\section*{Balance, conventions and what has to be shown}

I want the SiC uptake of a long pore in a thick fibre preform fed with methyltrichlorosilane (MTS), and from it the order and the activation energy that an uptake measurement returns. The model pore is a straight cylinder of radius $a$ that runs through a preform of thickness $2L$. Both faces see the same gas, so the mid-plane carries no flux and I treat one half, with depth $z$ from $0$ (mouth) to $L$.

The MTS number density is $n(z)$, held at $n_0$ at the mouth. The wall consumes $k n^m$ molecules per unit area and time, with $m>0$. Each consumed molecule leaves one SiC unit,
\begin{equation}
\mathrm{CH_3SiCl_3}\rightarrow \mathrm{SiC}+3\,\mathrm{HCl},
\end{equation}
so the SiC uptake, counted in formula units, equals the MTS consumption. With a constant diffusion coefficient $D$, the steady balance of a slice is $\pi a^2 D n''\,dz = 2\pi a\,k n^m\,dz$, or
\begin{equation}
D n'' = K n^m,\qquad K=\frac{2k}{a},\qquad n(0)=n_0,\quad n'(L)=0 .
\end{equation}
I take the non-negative solution. The uptake per unit mouth area is $j=-Dn'(0)$, and the uptake of the half pore is $Q=\pi a^2 j$. The ratio that decides the regime is
\begin{equation}
\phi = L\sqrt{\frac{K n_0^{m-1}}{D}} .
\end{equation}

The claim is that for $\phi\to\infty$ the ratio $j/J$ tends to 1, where
\begin{equation}
J=\sqrt{\frac{2DK}{m+1}}\;n_0^{(m+1)/2},
\qquad
\pi a^2 J = 2\pi a^{3/2}\sqrt{\frac{kD}{m+1}}\;n_0^{(m+1)/2}.
\end{equation}

For the temperature dependence I take $k=A\,e^{-E/k_BT}$ with constant $A$, and Knudsen diffusion with diffuse reflection,
\begin{equation}
D=\frac{2a}{3}\,\bar v,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi M}},
\end{equation}
where $M$ is the molecular mass. This $D$ varies as $T^{1/2}$ and does not depend on $n_0$.

I define the apparent quantities by two measurements, with $\beta=1/(k_BT)$:
\begin{equation}
\nu=\frac{\ln(j_2/j_1)}{\ln(n_{0,2}/n_{0,1})}\ \text{(fixed $T$)},\qquad
E_{\rm app}=\frac{\ln(j_2/j_1)}{\beta_1-\beta_2}\ \text{(fixed $n_0$)} .
\end{equation}
This choice lets me carry a limit for $j$ over to the slopes without differentiating an error term. Suppose $j=J(1-\delta)$ with $0\le\delta\le\varepsilon<1$ in both measurements. Then $\ln(j_2/j_1)$ differs from $\ln(J_2/J_1)$ by at most $-\ln(1-\varepsilon)$, so
\begin{equation}
|\nu-\nu_J|\le\frac{-\ln(1-\varepsilon)}{|\ln(n_{0,2}/n_{0,1})|},\qquad
|E_{\rm app}-E_J|\le\frac{-\ln(1-\varepsilon)}{|\beta_1-\beta_2|},
\end{equation}
where $\nu_J$ and $E_J$ are the slopes of $J$. Each route therefore has to deliver $J$ and an $\varepsilon$ that vanishes for large $\phi$.

\section*{Route 1: a first integral, without the profile}

I scale with $u=n/n_0$ and $x=z/L$:
\begin{equation}
u''=\phi^2u^m,\qquad u(0)=1,\quad u'(1)=0 .
\end{equation}
Since $u''\ge0$ and $u'(1)=0$, the slope is nowhere positive, and the smallest value of $u$ is $u_L=u(1)$. I multiply the equation by $u'$ and integrate from $x$ to $1$:
\begin{equation}
\frac{u'^2}{2}=\frac{\phi^2}{m+1}\left(u^{m+1}-u_L^{m+1}\right).
\end{equation}
At the mouth $u=1$, and $j=-(Dn_0/L)\,u'(0)$, so
\begin{equation}
j=\frac{Dn_0}{L}\,\phi\sqrt{\frac{2}{m+1}}\,\sqrt{1-u_L^{m+1}}
=J\sqrt{1-u_L^{m+1}} .
\end{equation}
The second form follows on inserting $\phi$: the length $L$ cancels from the prefactor and survives in $u_L$ alone.

I still need a bound on $u_L$. Integration by parts gives
\begin{equation}
\int_0^1 x\,u''\,dx=\big[x u'\big]_0^1-\int_0^1u'\,dx=1-u_L .
\end{equation}
On the left, $u''=\phi^2u^m\ge\phi^2u_L^m$, because $u\ge u_L$ and $m>0$. Hence
\begin{equation}
\tfrac12\phi^2u_L^m\le 1-u_L\le1,
\qquad\text{so}\qquad
u_L\le\left(\frac{2}{\phi^2}\right)^{1/m}.
\end{equation}
With $1-\sqrt{1-s}\le s$ for $0\le s\le1$, the relative deficit $\delta=1-j/J$ obeys
\begin{equation}
0\le\delta\le\varepsilon_1=\left(\frac{2}{\phi^2}\right)^{(m+1)/m}\longrightarrow0 .
\end{equation}
This proves the uptake law for every $m>0$.

The slopes follow from
\begin{equation}
\ln J=\tfrac12\ln k+\tfrac12\ln D+\tfrac{m+1}{2}\ln n_0+\text{const}.
\end{equation}
At fixed temperature the order is $\nu_J=(m+1)/2$. At fixed $n_0$ the factor $\sqrt k$ contributes $E/2$, and $\sqrt D\propto T^{1/4}$ contributes a quarter of
\begin{equation}
\tau=\frac{\ln(T_2/T_1)}{\beta_1-\beta_2},
\end{equation}
an energy that lies between $k_BT_1$ and $k_BT_2$ by the mean value theorem. Therefore
\begin{equation}
\nu_J=\frac{m+1}{2},\qquad E_J=\frac E2+\frac{\tau}{4}.
\end{equation}
The apparent energy is half the intrinsic one up to a quarter of a thermal energy.

\section*{Route 2: an explicit profile and a comparison}

Now I leave the first integral aside, construct the profile of an endless pore, add up what its wall consumes, and then trap the finite pore between two bounds.

For $m\ne1$ I try a power of a linear function, $n=n_0(1+z/b)^{-p}$. Insertion gives
\begin{equation}
\frac{p(p+1)Dn_0}{b^2}\left(1+\frac zb\right)^{-p-2}
=Kn_0^m\left(1+\frac zb\right)^{-pm}.
\end{equation}
Equal powers require $p=2/(m-1)$. Then $p(p+1)=2(m+1)/(m-1)^2$, and equal prefactors give $b=2\lambda/(m-1)$ with
\begin{equation}
\lambda=\sqrt{\frac{(m+1)D}{2Kn_0^{m-1}}} .
\end{equation}
The sign of $b$ is the one for which the profile falls from the mouth. So $n_\infty(z)=n_0f(z/\lambda)$, where
\begin{equation}
f(\zeta)=\left[1+\frac{m-1}{2}\,\zeta\right]_+^{-2/(m-1)}\ (m\ne1),
\qquad f(\zeta)=e^{-\zeta}\ (m=1).
\end{equation}
For $m<1$ the bracket reaches zero at a finite depth and $f$ is set to zero beyond it. The exponent $2/(1-m)$ exceeds 2 there, so $f$, $f'$ and $f''$ join continuously. In all cases
\begin{equation}
f'=-f^{(m+1)/2},\qquad f''=\frac{m+1}{2}\,f^m ,
\end{equation}
which confirms $Dn_\infty''=Kn_\infty^m$.

The wall consumption down to depth $z$, per unit mouth area, is
\begin{equation}
\int_0^{z}Kn_\infty^m\,dz'
=Kn_0^m\lambda\int_0^{z/\lambda}f^m\,d\zeta
=\frac{2}{m+1}Kn_0^m\lambda\left[1-f(z/\lambda)^{(m+1)/2}\right].
\end{equation}
The integral uses $f^m=\frac{2}{m+1}f''$ and $f'(0)=-1$. Since $f\to0$, the endless pore takes up
\begin{equation}
\frac{2}{m+1}\,\lambda\,Kn_0^m=\frac{Dn_0}{\lambda}=J .
\end{equation}

Next I compare the finite-pore solution $n$ with $n_\infty$ on $0\le z\le L$. Let $w=n-n_\infty$. Then $w(0)=0$ and $w'(L)=-n_\infty'(L)\ge0$. Suppose $w$ had a negative minimum. Near it $n<n_\infty$, so $Dw''=K(n^m-n_\infty^m)<0$. At an interior point this contradicts a minimum. At $z=L$, where $w'(L)\ge0$, it makes $w'$ positive just before the end, so $w$ is still lower there, again a contradiction. Hence $n\ge n_\infty$.

Two bounds follow. The finite pore consumes at least as much above depth $L$ as the endless profile does there, so
\begin{equation}
j=\int_0^LKn^m\,dz\ \ge\ J\left[1-f(L/\lambda)^{(m+1)/2}\right].
\end{equation}
Both profiles start from $n_0$ and $n$ lies above or on $n_\infty$, so $n'(0)\ge n_\infty'(0)$ and $j\le J$. With $L/\lambda=\phi\sqrt{2/(m+1)}$,
\begin{equation}
0\le\delta\le\varepsilon_2=f\!\left(\phi\sqrt{\tfrac{2}{m+1}}\right)^{(m+1)/2}\longrightarrow0 .
\end{equation}

The form $J=\frac{2}{m+1}\lambda Kn_0^m$ shows the origin of the slopes: uptake is a mouth wall rate times a working depth. The wall rate has order $m$ and energy $E$. The depth varies as $\lambda\propto\sqrt{D/k}\;n_0^{(1-m)/2}$, so it has order $(1-m)/2$ and energy $(\tau/2-E)/2$. The sums are
\begin{equation}
\nu_J=m+\frac{1-m}{2}=\frac{m+1}{2},\qquad
E_J=E+\frac12\left(\frac{\tau}{2}-E\right)=\frac E2+\frac\tau4 .
\end{equation}
Heating speeds up the wall, and the faster wall shortens the depth that works. For $m\neq 1$ the depth also depends on $n_0$, which moves the order from $m$ halfway towards 1.

\section*{Cross-check at finite depth}

For $m=2$ I can choose $u_L$ and obtain the matching $\phi$ from the first integral. With $u=u_L+y^2$,
\begin{equation}
\phi=\sqrt6\int_0^{\sqrt{1-u_L}}\frac{dy}{\sqrt{3u_L^2+3u_Ly^2+y^4}} .
\end{equation}
I compute the uptake from the sum over the wall, $j=(Dn_0/L)\,\phi^2\int_0^1u^2dx$, and compare its deficit $\delta$ with the two bounds, which read $\varepsilon_1=(2/\phi^2)^{3/2}$ and $\varepsilon_2=(1+\phi/\sqrt6)^{-3}$.

\begin{center}
\begin{tabular}{ccccc}
$u_L$ & $\phi$ & $\delta$ (\%) & $\varepsilon_1$ (\%) & $\varepsilon_2$ (\%)\\
\hline
0.5 & 1.73 & 6.46 & 54.3 & 20.1\\
0.2 & 4.20 & 0.401 & 3.82 & 5.00\\
0.1 & 6.96 & 0.0500 & 0.840 & 1.77
\end{tabular}
\end{center}

Each deficit lies below both bounds.

\section*{Numbers for a model preform}

I take $T=1300$ K, an MTS partial pressure of 100 Pa at the mouth, $M=149.47$ amu and a half-thickness $L=5$ mm. The remaining inputs are assumed model parameters: pore radius $a=1000$ nm, order $m=2$, intrinsic energy $E=2$ eV, and a wall speed $kn_0^{m-1}=5$ mm/s at this temperature and pressure. The density is $n_0=p/(k_BT)$.

The mean molecular speed is 429 m/s and $D=2.86$ cm$^2$/s. This gives $\phi=29.6$ and $\lambda=0.207$ mm, which is 207 pore radii. The half pore takes up 24.2 SiC units per nanosecond. In the profile $n_\infty$, half of the uptake falls within the first 0.108 mm.

The apparent order is 1.5. For a doubling of $n_0$, Route 1 bounds its deviation by 0.00016; since $m>1$, the doubling raises $\phi$, and the lower density sets the bound.

For the energy I compare 1300 K with 1350 K at fixed $n_0$. The wall constant grows by a factor 1.94, the working depth changes by a factor 0.725, and the uptake grows by their product, 1.41. The resulting slope of $J$ is 1.03 eV, or 0.514 of the intrinsic $E$. The finite pore can shift it by at most 0.33 meV.

The ratio to the value at 1300 K is plotted on a logarithmic scale against the second temperature $T_2$ for the wall constant $k$, the uptake $\pi a^2J$ and the working depth $\lambda$, with $n_0$, $a=1000$ nm, $m=2$ and $E=2$ eV held fixed. The working depth shrinks as the wall constant grows, so the uptake climbs only about half as steeply as the wall constant.

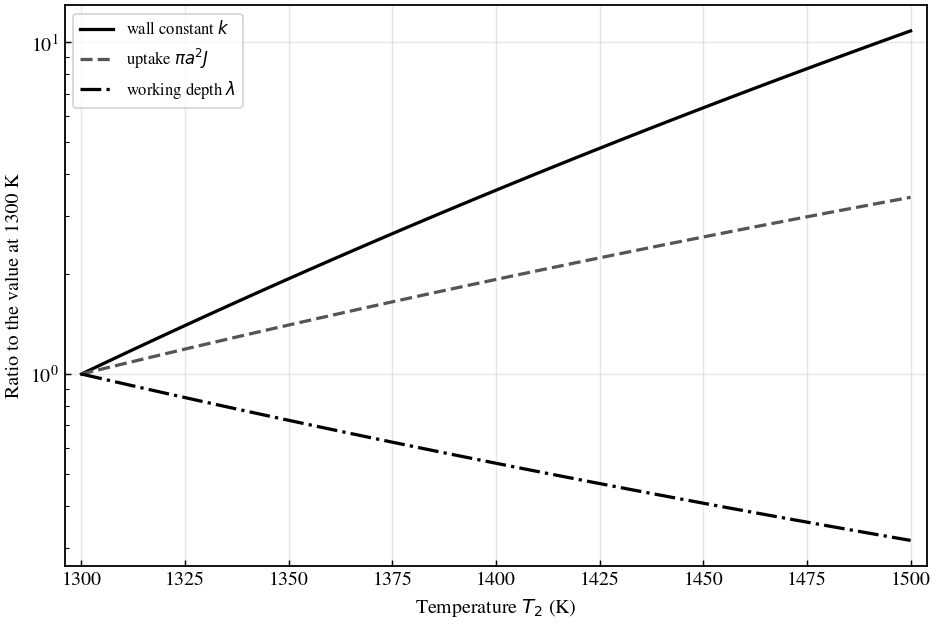

If the partial pressure is fixed instead, $n_0\propto1/T$ and the slope becomes
\begin{equation}
E_J^{(p)}=\frac E2+\frac\tau4-\frac{m+1}{2}\,\tau ,
\end{equation}
here 0.857 eV. The intrinsic wall rate at fixed pressure has slope $E-m\tau$, which is 1.77 eV. Half of that differs from $E_J^{(p)}$ by $\tau/4$.

\section*{What each route assumes}

\textbf{Both routes.} The pore is uniform, its radius stays fixed during the measurement, and $n$ is uniform over each cross-section. Transport is steady diffusion with $D$ independent of depth and of $n$. The wall rate depends on the MTS density alone, so the HCl released does not enter. The mouth density is held at $n_0$, and $m>0$. The energy result adds an Arrhenius $k$ with constant $A$ and Knudsen diffusion.

\textbf{Route 1.} The first integral needs a wall rate that is a function of $n$ alone and a mid-plane without flux. The bound on $u_L$ needs that rate not to fall as $n$ rises. The power law enters when the integral $\int_0^{n_0}n^m\,dn=n_0^{m+1}/(m+1)$ is evaluated; it fixes the order. The route does not need the shape of the profile.

\textbf{Route 2.} The power law enters at the start, because the trial profile balances equal powers of one linear function; the case $m=1$ takes the exponential. The comparison needs a wall rate that rises strictly with $n$, and it uses the mid-plane condition at $z=L$. In return the route gives the working depth $\lambda$ and the distribution of the deposit along the endless pore.